**Spin purity behind the Λ tensor: zero-field splitting of a d³ ion**

The zero-field splitting formula D_ij = −λ² Λ_ij assumes that spin-orbit coupling never changes the total spin. This guide finds the step where that assumption enters, drops it, and derives the correction for a model Cr³⁺ impurity in an aluminium oxide gate dielectric, the same ion and host compound as in ruby. At each "Predict" line, cover what follows and write down your answer first.

**1. Conventions and the starting result**

Angular momenta L, S, l and s are in units of ħ. The factor g_e is positive, and the spin Hamiltonian is

H_spin = μB B·g·S + S·D·S.

The ground state |0⟩ is an orbital singlet with a real orbital function and total spin S. Its energy is E_0, and the excited orbital states |n⟩ have energies E_n. The perturbation is

V = λ L·S + μB B·(L + g_e S).

For a real singlet ⟨0|L_i|0⟩ = 0, so first order leaves g_e μB B·S. The spin Zeeman term does not connect |0⟩ to another orbital state. In second order the connecting operator is therefore L·(λS + μB B), and

H₂ = −Σ_ij Λ_ij (λS_i + μB B_i)(λS_j + μB B_j),

Λ_ij = Σ_n ⟨0|L_i|n⟩⟨n|L_j|0⟩/(E_n − E_0), with n ≠ 0.

With real orbital functions Λ is real and symmetric.

Predict: which terms of H₂ shift g, and which give D?

The two cross terms are equal and add to −2λ μB B·Λ·S. The term quadratic in spin is −λ² S·Λ·S. Hence

g_ij = g_e δ_ij − 2λ Λ_ij,  D_ij = −λ² Λ_ij.

The term quadratic in B contains no spin and shifts all levels of the multiplet together.

A short check fixes the factors. Take one electron in x²−y². The operator L_z connects it to xy with a matrix element of modulus 2, while L_x and L_y connect it to yz and xz with modulus 1. With xz and yz degenerate, the excitation energies Δ_xy and Δ_xz give

Δg_∥ = −8λ/Δ_xy,  Δg_⊥ = −2λ/Δ_xz.

**2. Where the assumption enters**

Look again at the sum over n. It runs over orbital states, and the spin operators stand outside it.

Predict: what property of λ L·S permits this?

The operator λ L·S commutes with S². Starting from spin S, it reaches states of the same spin S, so one energy E_n suffices for each orbital state. The one-electron form of the coupling is

H_so = ζ Σ_k l_k·s_k,

where k labels the electrons. Each term acts on the spin of a single electron and can change the total spin. Three parallel electrons, S = 3/2, can be taken to states with S = 1/2. These doublets have their own energies, and the Λ tensor leaves them out.

The assumption to be dropped is therefore: all intermediate states have the spin of the ground state. Everything below remains second order in the perturbation.

**3. A model d³ ion**

The ground state has one electron in each of xy, xz and yz, the t₂ orbitals, with S = 3/2. The model has these premises:

• The two e orbitals, x²−y² and z², are degenerate. An axial field along z shifts xy by δ relative to xz and yz.
• Moving an electron from xz or yz to an e orbital, with total spin 3/2, costs Δ. From xy it costs Δ − δ.
• Each pair of singly occupied orbitals has the exchange energy −J(2 s_a·s_b + 1/2).
• Within t₂, two electrons in one orbital repel each other by U, and two in different orbitals by U − 2J before exchange. An electron pair hops between two t₂ orbitals with matrix element J.
• Interaction terms that mix t₂³ with t₂²e are set to zero.

Here Δ, Δ − δ and J are positive, and δ² < 15J².

Next come the orbital matrix elements. Up to a phase, L_z acts on xy as x∂/∂y − y∂/∂x and gives x² − y². Since (x² − y²)/2 has the same norm as xy, the matrix element has modulus 2. Cyclic permutation gives one such excitation for each axis:

axis x: yz → y²−z²,
axis y: xz → z²−x²,
axis z: xy → x²−y².

Each leaves a different t₂ orbital empty, so different axes do not interfere. Λ is diagonal, with

Λ_zz = 4/(Δ − δ),  Λ_xx = Λ_yy = 4/Δ.

**4. One excitation, two total spins**

Consider axis i. The moved electron carries the spin operator s_i, and the excited configuration has three electrons in three different orbitals. Its total spin can be 3/2 or 1/2.

Predict: within S = 3/2, what does the spin of one of three equivalent electrons become?

It becomes one third of the total spin, s_i → S_i/3. The quartet part of the second-order spin operator is therefore S_i²/9. This also identifies λ:

λ = ζ/3.

Now use a property of a single electron: s_i² = 1/4. The quartet and doublet parts must add to this constant, so

quartet part: S_i²/9,
doublet part: 1/4 − S_i²/9.

The doublets contribute to D with the opposite sign.

Predict: what would D be if both spins had the same excitation energy?

The two parts would add to 1/4, a constant. The t₂ → e excitations would then give no zero-field splitting at all. Their contribution to D rests on the energy difference between quartet and doublet.

That difference follows from the exchange premise. For three singly occupied orbitals, the sum of s_a·s_b over the three pairs is 3/4 for S = 3/2 and −3/4 for S = 1/2. The exchange energies are −3J and 0, so the doublet lies 3J above the quartet. With E_i denoting the quartet excitation energy for axis i,

D_ii (from t₂ → e) = −4λ²/E_i + 4λ²/(E_i + 3J).

The first term is −λ² Λ_ii. The second is the first part of the correction.

**5. Excitations inside t₂**

Excitations inside t₂ open a second route. The operator l_z connects xz and yz with modulus 1. While all spins are parallel, the Pauli principle blocks a move between these occupied orbitals. The states with S_z = ±1/2 also contain antiparallel pairs, and from these the move can make one orbital doubly occupied.

Predict: does this route involve quartets?

It does not. Two electrons in the same orbital form a singlet, and the remaining electron gives S = 1/2.

Let a and b be the two orbitals connected by l_i. Before the move their spins form a triplet. The move turns this triplet into a singlet, and the squared coupling is ζ² times (s_a − s_b)_i². Expand it:

(s_a − s_b)_i² = 1/2 − 2 s_a,i s_b,i.

For S = 3/2 all three pairs are equivalent, so S_i² = 3/4 + 6 s_a,i s_b,i after projection. Substitution gives

(s_a − s_b)_i² → 3/4 − S_i²/3.

Next come the energies. The quartet has repulsion 3(U − 2J) and exchange −3J. A state with one doubly occupied orbital has repulsion U + 2(U − 2J) and exchange −J, from its one parallel pair in different orbitals. The difference is 4J. Pair hopping couples the states with a² and b² by J. The antisymmetry of the electrons and the imaginary, antisymmetric l_i combine so that the coupling reaches the symmetric sum of a² and b².

For axis z, xz and yz are degenerate, so this sum has energy 5J. The inverse energy is

G_z = 1/(5J).

For axis x, the orbitals are xz and xy. The two configurations have energies 4J − δ and 4J + δ. In the basis (xy², xz²) the energy matrix is

( 4J + δ   J )
( J   4J − δ )

Predict: which quantity replaces 1/(5J)?

It is the expectation value of the inverse matrix in the symmetric state (1, 1)/√2:

G_x = [(4J − δ) + (4J + δ) − 2J]/[2(15J² − δ²)] = 3J/(15J² − δ²).

Axis y gives the same value. The second-order energy is −ζ²(3/4 − S_i²/3)G_i. Its part quadratic in spin, with ζ = 3λ, is

D_ii (inside t₂) = +3λ² G_i.

**6. The corrected zero-field splitting**

With axial symmetry define D = D_zz − D_xx, so that

H_spin = D[S_z² − S(S + 1)/3]

at zero field, apart from a constant. The states with |M| = 3/2 lie at 2D relative to those with |M| = 1/2.

Taking the difference between the axes gives three pieces:

D_Λ = −4λ²δ/[Δ(Δ − δ)],

D_e = +4λ²δ/[(Δ + 3J)(Δ + 3J − δ)],

D_t = −3λ²δ²/[5J(15J² − δ²)].

Their sum is D = D_Λ + D_e + D_t. The Λ formula supplies D_Λ, and the doublets supply the correction D_e + D_t.

Predict: which part of the correction survives in the limit of small δ, relative to D_Λ?

D_Λ and D_e are linear in δ, while D_t starts with δ². Therefore

(D_e + D_t)/D_Λ → −[Δ/(Δ + 3J)]² as δ → 0.

The spin-orbit constant cancels from this ratio. Making λ smaller reduces D_Λ and its correction by the same factor, so weak coupling does not justify leaving out the doublets. A large J compared with Δ makes the limiting ratio small.

**7. Does g change as well?**

Predict: do the doublets enter the g shift at the same order?

The g shift comes from a product of H_so and the orbital Zeeman operator μB B·L. The latter contains no spin operator, so it cannot connect S = 3/2 to S = 1/2. The doublets therefore drop out of the cross term, and

g_zz − g_e = −8λ/(Δ − δ),  g_xx − g_e = −8λ/Δ.

This separates two quantities that the Λ formulas tie together. From section 1,

D_Λ = (λ/2)(g_zz − g_xx).

The right-hand side still gives D_Λ after the doublets are included, but the zero-field splitting is now D_Λ + D_e + D_t. Inferring D from the g anisotropy through this relation misses the doublet part.

**8. How large is the correction?**

Use the following assumed parameters for the model impurity: ζ = 30 meV, Δ = 2.2 eV, J = 0.5 eV and δ = 0.1 eV. They give λ = 10 meV. The results belong to this model.

The g shifts are −0.0381 along z and −0.0364 perpendicular to it.

Predict: will the total correction strengthen or weaken the splitting given by Λ?

For this positive δ, D_Λ is negative, D_e is positive and D_t is negative. The values are:

D_Λ = −8.66 μeV
D_e = 3.00 μeV
D_t = −0.321 μeV
D = −5.98 μeV

The total correction is 2.68 μeV. It opposes D_Λ and removes 31.0 percent of its magnitude. The small-δ ratio from section 6 gives a reduction of 35.4 percent. The difference between these percentages comes from the finite δ, including D_t.

The corrected D remains negative, so the |M| = 3/2 pair lies below the |M| = 1/2 pair. Their separation is 2|D| = 12.0 μeV, compared with 17.3 μeV from the Λ formula.

**9. A last prediction: reverse the axial field**

Change δ to −δ and keep the other parameters.

Predict: which of the three pieces keeps its sign?

D_t does, because it depends on δ². The other two reverse sign, and their magnitudes change through the denominators:

D_Λ = 7.91 μeV
D_e = −2.84 μeV
D_t = −0.321 μeV
D = 4.74 μeV

Now D_e and D_t both oppose D_Λ. The correction removes 40.0 percent of the Λ value, a larger share than for positive δ. The corrected D is positive, so the |M| = 1/2 pair lies lower.

The axial shift δ runs through both signs in the plot of D and its three pieces, with ζ = 30 meV, Δ = 2.2 eV and J = 0.5 eV held fixed. D_e opposes D_Λ on both sides of δ = 0, whereas D_t stays negative. The sum D therefore lies closer to zero than D_Λ on either side, and the gap between them is wider for negative δ than for positive δ of the same size.

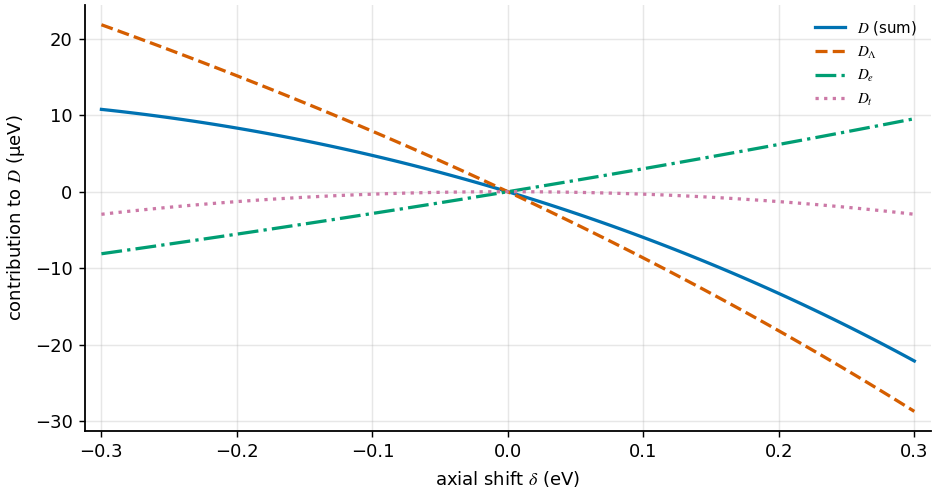

For this model, then, the spin-purity assumption leaves the second-order g tensor intact but changes the zero-field splitting at the same order in ζ at which that splitting first appears.